A Bethe–Salpeter calculation for a layer needs the electron–hole attraction $w(q)=2\pi/[q(1+r_0q)]$ at $q=0$, where it diverges. Take two parabolic bands, a square mesh of spacing $h$ and a screening length $r_0=60$ bohr, and let $\delta E_b$ be the exciton binding energy on the mesh minus its continuum value. Every treatment of the divergence in panel (a) converges as $h\to0$. To compare the orders of convergence, multiply by the supercell length $L=2\pi/h$: an error linear in $h$ then becomes a nonzero intercept.

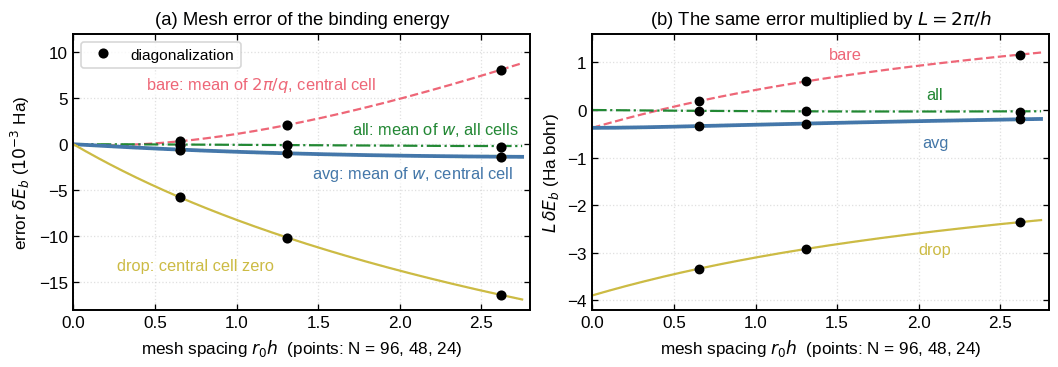

Start in panel (b) with *drop*, which sets the central cell to zero. Its intercept is a Madelung constant: the mesh repeats the attraction with period $L$, and omitting $q=0$ adds a neutralizing background.

Next, fill the central cell with the mean of $2\pi/q$. This shifts every binding energy by $4\ln(1+\sqrt2)/L$, so *bare* is the *drop* curve raised by 3.53 Ha bohr at every $h$. The lift falls just short of cancelling the Madelung constant, and the curve starts below zero. It leaves the axis with a slope of about one, inherited from *drop*, so it crosses zero at an $r_0h$ close to the depth of its own intercept. There the error vanishes by cancellation between two orders.

Now put the screening inside the average. *Avg* starts from the same point as *bare*, because $1+r_0q\to1$ across a shrinking cell, but it leaves horizontally: the $h^2$ term of the error has gone. The linear term survives because the neighbouring cells still sample a strongly curved $1/q$ at their centres.

Finally, replace the centre value by the mean of $w$ in every cell. This removes the linear term, and *all* starts from zero. Its error is of second order, so halving a sufficiently small $h$ quarters it, while the *avg* error only halves. The black points on the *avg* curve have not quite reached that regime: between $N=48$ and $N=96$ their height in panel (b) still changes.